# Break-even precision of predictive maintenance

## Statement

A machine fails at a constant rate while it runs. An alarm system announces some of the failures and also raises false alarms. Each true alarm replaces a failure stop of mean length $t_f$ by a planned stop of mean length $t_p$. Each false alarm adds a planned stop of mean length $t_p$ and leaves the failure rate unchanged. Let $p$ be the precision, the long-run fraction of alarms that are true. Then the alarms reduce downtime if and only if

$$p>p^*,\qquad p^*=\frac{t_p}{t_f}.$$

At $p=p^*$ downtime is unchanged, and for $p<p^*$ it rises. The detection fraction $r$, the share of failures that are announced, does not enter the criterion. Per unit of operating time, the downtime saved is

$$d_0-d=a\,(p\,t_f-t_p),$$

where $a$ is the number of alarms per unit of operating time, $d$ is the downtime per unit of operating time with alarms, and $d_0$ is the same quantity without them.

## Premises and conventions

A *run* is the operating time between a restart and the next stop. All rates are counted per unit of operating time, so neither failures nor alarms arise while the machine stands still.

1. **Failures.** Impending failures arise at a constant rate $\lambda>0$, whatever the time since the last stop.
2. **Detection.** Each impending failure is detected with probability $r$, independently of everything else, with $0\le r\le 1$. If it is detected, the alarm comes immediately before the failure would occur, so no operating time is lost. A planned stop then takes the place of the failure stop.
3. **False alarms.** These arise at a constant rate $\phi\ge 0$, independently of the impending failures.
4. **Response.** Every alarm leads to a planned stop. After any stop, the next run begins with the same $\lambda$, $r$ and $\phi$.
5. **Durations.** The length of a stop depends on its type alone and is otherwise independent of the past. Failure stops have the finite mean $t_f>0$, and planned stops have the finite mean $t_p>0$.

The alarm rate is $a=\lambda r+\phi$. It is taken to be positive, since precision has no meaning without alarms.

## Proof

### Step 1: length of a run

A run ends at the first impending failure or false alarm. These are independent and have constant rates, so the probability that a run lasts longer than $u$ is

$$S(u)=e^{-\lambda u}e^{-\phi u}=e^{-(\lambda+\phi)u}.$$

The mean of a non-negative random time is the integral of its survival probability. The mean run length is therefore

$$M=\int_0^\infty e^{-(\lambda+\phi)u}\,du=\frac{1}{\lambda+\phi}.$$

### Step 2: how a run ends

Independent detection splits the impending failures into two streams: missed failures with rate $\lambda(1-r)$ and true alarms with rate $\lambda r$. False alarms form a third stream with rate $\phi$. If a stream has rate $h$, the probability that it ends the run between $u$ and $u+du$ is $h\,S(u)\,du$. Integration over $u$ gives $h/(\lambda+\phi)$, so the three probabilities are

$$P_{\text{missed}}=\frac{\lambda(1-r)}{\lambda+\phi},\qquad
P_{\text{true}}=\frac{\lambda r}{\lambda+\phi},\qquad
P_{\text{false}}=\frac{\phi}{\lambda+\phi}.$$

Their sum is 1. The number of impending failures per unit of operating time, detected or not, is

$$\frac{P_{\text{missed}}+P_{\text{true}}}{M}=\lambda .$$

This does not contain $\phi$. False alarms shorten the runs, but they neither prevent nor cause failures per operating hour.

### Step 3: downtime per run

A missed failure costs $t_f$ on average, and an alarm of either kind costs $t_p$. The mean stop that follows a run is

$$B=P_{\text{missed}}\,t_f+(P_{\text{true}}+P_{\text{false}})\,t_p
=\frac{\lambda(1-r)\,t_f+(\lambda r+\phi)\,t_p}{\lambda+\phi}.$$

### Step 4: long-run downtime

Under the premises, successive pairs of a run and its stop are independent and identically distributed, with finite means. By the strong law of large numbers, the ratio of total downtime to total operating time tends to

$$d=\frac{B}{M}=\lambda(1-r)\,t_f+(\lambda r+\phi)\,t_p .$$

By the renewal-reward theorem, the fraction of calendar time spent in stops is

$$D=\frac{B}{M+B}=\frac{d}{1+d}.$$

Without an alarm system, $r=0$ and $\phi=0$, which gives

$$d_0=\lambda t_f,\qquad D_0=\frac{d_0}{1+d_0}.$$

### Step 5: precision

By the same law of large numbers, the fraction of alarms that are true tends to

$$p=\frac{P_{\text{true}}}{P_{\text{true}}+P_{\text{false}}}
=\frac{\lambda r}{\lambda r+\phi}=\frac{\lambda r}{a}.$$

Hence $\lambda r=a\,p$.

### Step 6: the sign of the saving

Subtracting the two downtimes per unit of operating time gives

$$d_0-d=\lambda t_f-\lambda(1-r)\,t_f-(\lambda r+\phi)\,t_p
=\lambda r\,t_f-a\,t_p .$$

Inserting $\lambda r=a\,p$ yields

$$d_0-d=a\,(p\,t_f-t_p).$$

Since $a>0$ and $t_f>0$, this difference is positive exactly when $p>t_p/t_f$, zero when $p=t_p/t_f$, and negative when $p<t_p/t_f$.

### Step 7: the same criterion in calendar time

For the calendar fractions,

$$D_0-D=\frac{d_0}{1+d_0}-\frac{d}{1+d}
=\frac{d_0(1+d)-d(1+d_0)}{(1+d_0)(1+d)}
=\frac{d_0-d}{(1+d_0)(1+d)}.$$

The denominator is positive, so $D_0-D$ has the sign of $d_0-d$. The criterion therefore holds for downtime per operating hour and for downtime per calendar hour. This completes the proof. $\blacksquare$

## Consequences

**Balance of a single alarm.** Dividing the saving by the alarm rate gives $p\,t_f-t_p$ per alarm. An alarm avoids a failure stop with probability $p$ and costs a planned stop with certainty.

**Tolerable false alarms.** For $r>0$ the number of false alarms per true alarm is $\phi/(\lambda r)=(1-p)/p=1/p-1$. The condition $p>t_p/t_f$ is therefore equivalent to

$$\frac{\phi}{\lambda r}<\frac{t_f}{t_p}-1 .$$

**Planned stops that are too long.** If $t_p\ge t_f$, then $p^*\ge 1$. Since $p\le 1$, no alarm system that satisfies the premises reduces downtime.

**Role of the detection fraction.** For $r>0$, inserting $a=\lambda r/p$ into the saving gives

$$d_0-d=\lambda r\left(t_f-\frac{t_p}{p}\right).$$

At fixed precision, the saving or loss per operating hour is proportional to $r$. For given $t_f$ and $t_p$, its sign depends on the precision alone. For $r=0$ all alarms are false, so $p=0$ and downtime rises by $\phi\,t_p$ per unit of operating time, in agreement with the criterion.

## Choosing between two alarm settings

The criterion compares an alarm system with none. The comparison of two settings follows from the same formula for $d$. Let setting 2 be the more sensitive one, with $r_2\ge r_1$, $\phi_2\ge\phi_1$ and at least one strict inequality. The added alarms have the rate and precision

$$\Delta a=\lambda(r_2-r_1)+(\phi_2-\phi_1),\qquad
q=\frac{\lambda(r_2-r_1)}{\Delta a}.$$

Subtracting the downtimes gives

$$d_1-d_2=\lambda(r_2-r_1)\,t_f-\Delta a\,t_p=\Delta a\,(q\,t_f-t_p).$$

Setting 2 has less downtime than setting 1 if and only if $q>t_p/t_f$. The break-even value is the same as before, but it now applies to the added alarms. Because $a_2p_2=a_1p_1+\Delta a\,q$, the overall precision $p_2$ is a weighted mean of $p_1$ and $q$. It can therefore exceed $p^*$ while $q$ lies below it. Setting 2 is then better than no alarms and worse than setting 1.

For a continuous family of settings, let $\phi(r)$ be twice differentiable with $\phi''(r)>0$. The downtime $d(r)$ is then strictly convex, because its other terms are linear in $r$. A stationary point inside the available range is its unique minimum. Setting the derivative to zero,

$$d'(r)=-\lambda(t_f-t_p)+\phi'(r)\,t_p=0
\quad\Longrightarrow\quad
\frac{\lambda}{\lambda+\phi'(r)}=\frac{t_p}{t_f}.$$

The left side of the last equation is the limit of $q$ for a small increase of $r$. At such an optimum, the last alarms added just break even.

## Numerical illustration: vibration alarm on a dry vacuum pump

Consider a model dry vacuum pump whose stops also stop the process chamber it serves. Its parameters are assumed: a mean of 8000 operating hours between impending failures, a mean failure stop of 20 h and a mean planned exchange of 5 h. The break-even precision is

$$p^*=\frac{t_p}{t_f}=\;$$ 0.250.

Up to 3 false alarms per true alarm can be borne before the saving is used up.

Three settings of the vibration limit are compared, in order of rising sensitivity. Their detection fractions and mean operating times between false alarms are also assumed. The other columns follow from the formulas for $p$, $d$ and $D$.

| Setting | $r$ | Operating hours per false alarm | $p$ | Downtime in h per 1000 operating hours | Calendar downtime in % |
|---|---|---|---|---|---|
| No alarm | – | – | – | 2.50 | 0.249 |
| A | 0.6 | 10000 | 0.429 | 1.88 | 0.187 |
| B | 0.8 | 4000 | 0.286 | 2.25 | 0.224 |
| C | 0.9 | 2000 | 0.184 | 3.31 | 0.330 |

Settings A and B lie above the break-even precision and reduce downtime. Setting C detects the largest share of failures, yet its precision lies below break-even and its downtime exceeds that of the pump without an alarm.

The plot below shows downtime against precision for the detection fractions of the three settings, with a mean of 8000 operating hours between impending failures, $t_f=$ 20 h and $t_p=$ 5 h held fixed. All three curves cross the no-alarm level at the same precision, $p^*=$ 0.250. A larger $r$ lowers downtime to the right of this point and raises it to the left.

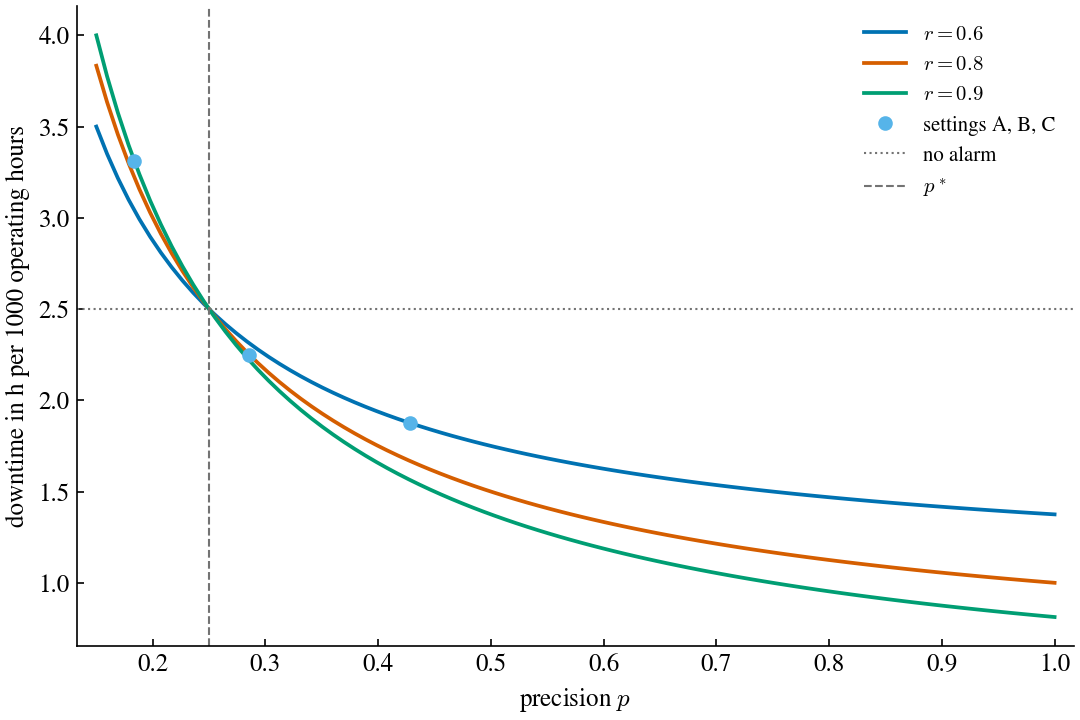

The step from A to B shows the second criterion. The alarms added by this step have a precision of 0.143, which is below $p^*$. Setting B therefore has more downtime than A, although its overall precision is above break-even. Of the four options in this model, setting A has the least downtime, with a saving of 0.625 h per 1000 operating hours relative to no alarm.